# Three candidate sheath edges in an SF$_6$ etch plasma

## The problem

A small spherical metal collector sits in an SF$_6$ etch plasma that contains electrons, F$^-$ ions and one kind of positive ion, taken to be SF$_5^+$. Far from the collector the plasma is uniform and its potential is zero. Find the drop in potential at which the sheath begins, and the flux of positive ions that enters it.

**Data**

| Quantity | Value |
|---|---|
| Temperature ratio $r=T_e/T_-$ | 30 |
| Electron temperature $T_e$ (assumed) | 3 eV |
| Bulk electron density $n_{e0}$ (assumed) | 10¹⁶ m$^{-3}$ |
| Bulk ratio $a_b=n_{-0}/n_{e0}$ (assumed) | 10 |
| Mass $M$ of SF$_5^+$ | 127 amu |
| Collector potential below the bulk | 20 V |

**Conventions.** Temperatures are energies, so Boltzmann's constant is absorbed in them. The symbol $V$ is the positive drop below the bulk potential, so the potential itself is $-V$. The subscript $b$ or $0$ marks the bulk, and $s$ marks the sheath edge.

**Premises**

1. The state is steady. Electrons and F$^-$ ions follow Boltzmann relations with uniform temperatures, and $r>1$.
2. Positive ions are cold. They start from rest in the bulk and fall freely, without collisions.
3. No ions are created or lost between the bulk and the collector.
4. The presheath is quasineutral. The sheath is thin compared with the collector's radius, so the area crossed by the ions is constant within it.

Keep a sheet of paper at hand. At each **Predict** line, write your answer before you read on.

## Step 1: Turn the premises into a flux

Measure the drop in units of the electron temperature:

$$v=\frac{eV}{T_e}.$$

The two negative species then have densities

$$n_e=n_{e0}e^{-v},\qquad n_-=a_b n_{e0}e^{-rv}.$$

The factor $r$ in the second exponent comes from $eV/T_-=r\,eV/T_e$. Energy conservation gives the speed of the positive ions:

$$\tfrac12Mu^2=eV\quad\Rightarrow\quad u=\sqrt{\frac{2T_e}{M}}\sqrt v .$$

In the quasineutral presheath $n_+=n_e+n_-$. The particle flux density is therefore

$$\Gamma=n_+u=n_{e0}\sqrt{\frac{2T_e}{M}}\;g(v),\qquad g(v)=\sqrt v\left(e^{-v}+a_be^{-rv}\right).$$

The function $g$ has no unit. The factor in front is a density times a speed, so it carries m$^{-2}$ s$^{-1}$.

**Predict:** the ions converge on a sphere. What must $g$ do as they approach it, and where must the quasineutral description stop?

The total ion current is the same through every concentric sphere. If $A$ is the area of such a sphere, then $A\,g(v)$ is constant, and

$$\frac{dA}{A}=-\frac{dg}{g},\qquad \frac{dv}{dA}=-\frac{g}{A\,g'(v)}.$$

As $A$ shrinks, $g$ must grow. The potential gradient diverges where $g'(v)=0$. A candidate sheath edge is thus a stationary point of the flux density.

## Step 2: Find the drop at the edge

Differentiate the logarithm of $g$:

$$\frac{d\ln g}{dv}=\frac1{2v}-\frac{e^{-v}+r a_b e^{-rv}}{e^{-v}+a_be^{-rv}}.$$

Divide the numerator and denominator of the last fraction by $e^{-v}$, and write the local density ratio as

$$a=\frac{n_-}{n_e}=a_be^{-(r-1)v}.$$

Then

$$\frac{d\ln g}{dv}=\frac1{2v}-\frac{1+ra}{1+a}.$$

Set this to zero at the edge and restore the units:

$$\boxed{V_s=\frac{T_e}{2e}\,\frac{1+a_s}{1+ra_s}}$$

**Predict:** what does this formula give when negative ions are absent at the edge, and when they dominate there?

For $a_s\to0$ the drop tends to $T_e/2e$. For $a_s\to\infty$ it tends to $T_e/2er=T_-/2e$. In the first limit the electron temperature sets the ion speed at the edge, and in the second the negative-ion temperature does.

The formula is not yet an answer, because $a_s$ is unknown. The datum is $a_b$, and the two ratios are linked by the very drop that we want.

## Step 3: Connect the edge to the bulk

Put the edge value of $v$ into the Boltzmann ratio and solve for $a_b$:

$$a_b=a_s\exp\!\left[\frac{(r-1)(1+a_s)}{2(1+ra_s)}\right].$$

This gives one bulk ratio for each edge ratio. Whether the reverse holds depends on the slope.

**Predict:** the first factor rises with $a_s$. Does the exponential rise or fall? What could their competition produce?

The exponential falls, since

$$\frac{d}{da_s}\frac{1+a_s}{1+ra_s}=-\frac{r-1}{(1+ra_s)^2}.$$

The logarithmic slope of the whole relation is

$$\frac{d\ln a_b}{d\ln a_s}=1-\frac{(r-1)^2a_s}{2(1+ra_s)^2}.$$

To find its least value, let $y=ra_s$. The inequality $(1-y)^2\ge0$ gives $y/(1+y)^2\le1/4$, with equality at $y=1$. The least slope, reached at $a_s=1/r$, is

$$1-\frac{(r-1)^2}{8r}.$$

It is negative if $(r-1)^2>8r$, that is, if $r^2-10r+1>0$. Since $r>1$, this means

$$r>5+2\sqrt6=5+\sqrt{24}.$$

The threshold is 9.899. The plasma here has $r=$ 30, and its least slope is −2.50. The relation between bulk and edge therefore folds back on itself.

## Step 4: Locate the folds

A temperature ratio above the threshold permits several solutions, but the bulk ratio must also lie in the right interval. The folds are where the slope vanishes:

$$2(1+ra_s)^2=(r-1)^2a_s.$$

Expand and collect powers of $a_s$:

$$2r^2a_s^2-\left[(r-1)^2-4r\right]a_s+2=0.$$

The discriminant factors:

$$\left[(r-1)^2-4r\right]^2-16r^2=(r-1)^2(r^2-10r+1).$$

The two folds are at

$$a_\pm=\frac{(r-1)^2-4r\pm(r-1)\sqrt{r^2-10r+1}}{4r^2}.$$

For the present $r$,

- $a_-=$ 0.00279, where the bulk ratio is 1870;
- $a_+=$ 0.398, where the bulk ratio is 1.91.

**Predict:** as $a_s$ runs from zero to infinity, how often does the curve cross a bulk ratio between these two values?

The curve rises from zero to its local maximum at $a_-$, falls to its local minimum at $a_+$, and then rises without bound. Each of the three stretches crosses the intermediate value once. The given $a_b=$ 10 lies between the two fold values, so there are three candidate edges.

## Step 5: Compute the candidates

Solve the logarithm of the bulk–edge relation on each stretch:

$$\ln a_s+\frac{(r-1)(1+a_s)}{2(1+ra_s)}=\ln a_b.$$

Each root $a_s$ goes into the boxed formula to give $V_s$, and $v_s=eV_s/T_e$ goes into $g$.

| Candidate | $a_s$ | $V_s$ (V) | $g(v_s)$ |
|---|---:|---:|---:|
| A | 5.68 | 0.0585 | 0.915 |
| B | 0.0715 | 0.511 | 0.373 |
| C | 5.05 × 10⁻⁶ | 1.50 | 0.429 |

As a unit check for A, the bracketed ratio $(1+a_s)/(1+ra_s)$ is 0.0390. Half the electron temperature divided by the elementary charge is 1.50 V. Their product is 0.0585 V, as in the table.

Candidate C lies 0.220 mV below $T_e/2e$, the edge drop of a plasma without negative ions. By the time the potential has fallen that far, the Boltzmann factor has removed nearly all the F$^-$: the ratio has dropped from 10 to 5.05 × 10⁻⁶.

**Predict:** all three satisfy $g'=0$. Which are maxima of the flux density, and which is a minimum?

The function $g$ starts from zero at $v=0$ and has no stationary points other than these three. Between neighbouring stationary points it is monotonic. The table shows that B has a smaller $g$ than either neighbour. Hence A is a maximum, B a minimum and C a maximum. Beyond C, $g$ falls towards zero.

## Step 6: Decide where the sheath begins

A stationary flux is a condition on the quasineutral side. The sheath side must agree: the net charge there has to let the potential drop grow towards the collector.

Let $x$ point towards the collector. Within the thin sheath the ion flux density stays at its edge value, so

$$n_+=n_{e0}\frac{g(v_s)}{\sqrt v}.$$

The negative charges together have the density $n_{e0}\,g(v)/\sqrt v$. The charge density is their difference times $e$:

$$\rho=\frac{e n_{e0}}{\sqrt v}\left[g(v_s)-g(v)\right].$$

Because the potential is $-V$, Poisson's equation reads $d^2V/dx^2=\rho/\varepsilon_0$. Multiply by $dV/dx$ and integrate from the edge, where the field is taken as zero on the scale of the sheath:

$$\frac12\left(\frac{dV}{dx}\right)^2=\frac1{\varepsilon_0}\int_{V_s}^{V}\rho\,dV'.$$

The left side cannot be negative. The charge just beyond the edge must therefore not be negative either.

**Predict:** which candidate fails this test?

Candidate B fails. It is a minimum of $g$, so $g(v)>g(v_s)$ just beyond it and $\rho$ is negative.

Now follow the ions from the bulk. They start at $v=0$, and $g$ rises as the spheres shrink. Could a sheath start before A is reached? There $g$ is still rising, so just beyond such a point $g(v)>g(v_s)$ and the charge is again negative. No sheath can start there.

The ions thus reach A with the quasineutral description intact. To continue in that description from A to C, they would first have to pass through falling $g$. Since $A\,g$ is constant, the area would have to grow, whereas the spheres shrink. Candidate C is out of reach along this path.

It remains to check that A supports a sheath all the way to the collector. Beyond A, $g$ falls to its minimum at B, rises to its maximum at C, where it is 0.429, and then falls again. It therefore stays below its value 0.915 at A. The charge density is therefore positive at every drop beyond A, including the collector's drop of 20 V. The sheath begins at A.

Does $g$ ever climb back to its value at A before the ions reach the collector? The plot shows $g(v)$ for $r=$ 30 and $a_b=$ 10, with the candidates A, B and C marked from left to right and a horizontal line at the height of A. Beyond A the curve dips at B and recovers only partly at C, so it stays below the line all the way to the collector at $v=$ 6.67.

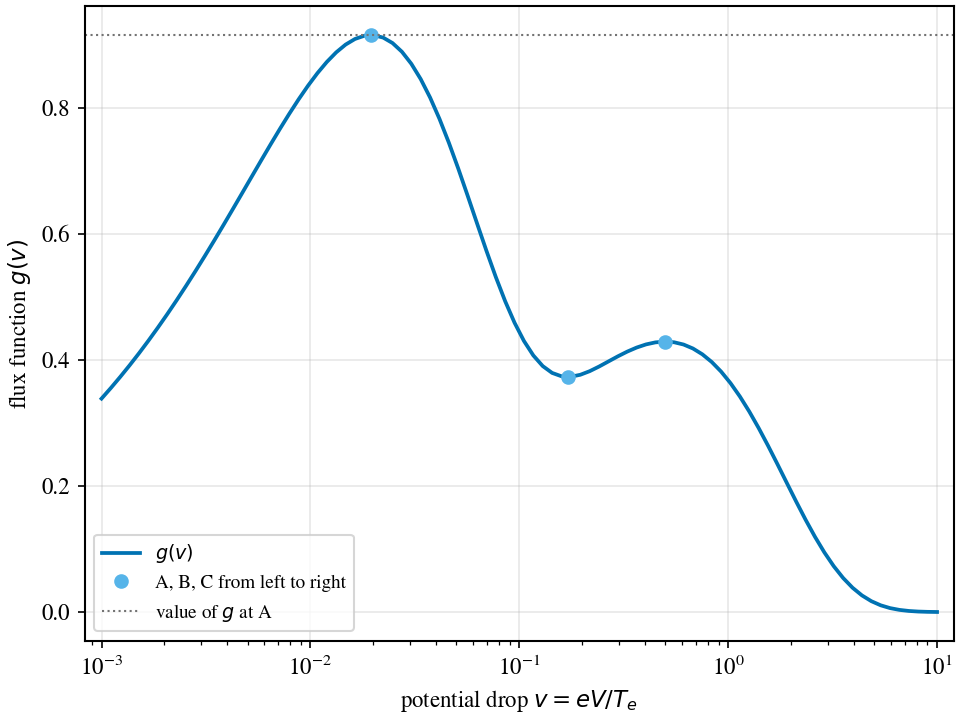

## Step 7: Evaluate the ion flux

The ion speed at the edge follows from the drop:

$$u_s=\sqrt{\frac{2eV_s}{M}}.$$

With $V_s=$ 0.0585 V and $M=$ 2.11 × 10⁻²⁵ kg, this gives $u_s=$ 298 m/s.

The positive-ion density at the edge is

$$n_s=n_{e0}\left(e^{-v_s}+a_be^{-rv_s}\right).$$

With $v_s=$ 0.0195, it is 6.55 × 10¹⁶ m$^{-3}$. Multiplying density by speed gives

$\Gamma_s=$ 1.95 × 10¹⁹ m$^{-2}$ s$^{-1}$.

Each ion carries one elementary charge, so the positive-ion current density at the edge is $e\Gamma_s=$ 3.13 A/m$^2$.

**Predict:** if C had been chosen by mistake, would the flux come out too high or too low?

The flux scales with $g$ when the bulk data are fixed. Choosing C would multiply it by 0.469. The ions at C are faster, but the loss of density outweighs their gain in speed.

## Step 8: Test your understanding with a second plasma

Keep every datum except the bulk ratio, and set $a_b=$ 1.

**Predict:** how many candidates are there now, and near which end of the former range does the edge drop lie?

The new bulk ratio is below the lower fold value 1.91. The curve reaches it once, on the first rising stretch, where $a_s<a_-$. Solving there gives $a_s=$ 5.04 × 10⁻⁷ and

$V_s=$ 1.50 V.

With one stationary point, $g$ rises from zero to a single maximum and then falls. The charge beyond the edge is positive, so this edge passes the sheath test. The ions enter the sheath at 1510 m/s, which is 5.07 times the speed in the first plasma.

## Answer

For $a_b=$ 10, the equations have three candidate edges, at drops of 0.0585 V, 0.511 V and 1.50 V. Under the stated premises the sheath begins at the first, with an ion flux density of 1.95 × 10¹⁹ m$^{-2}$ s$^{-1}$. These values belong to the model plasma with the assumed temperature, density and bulk ratio.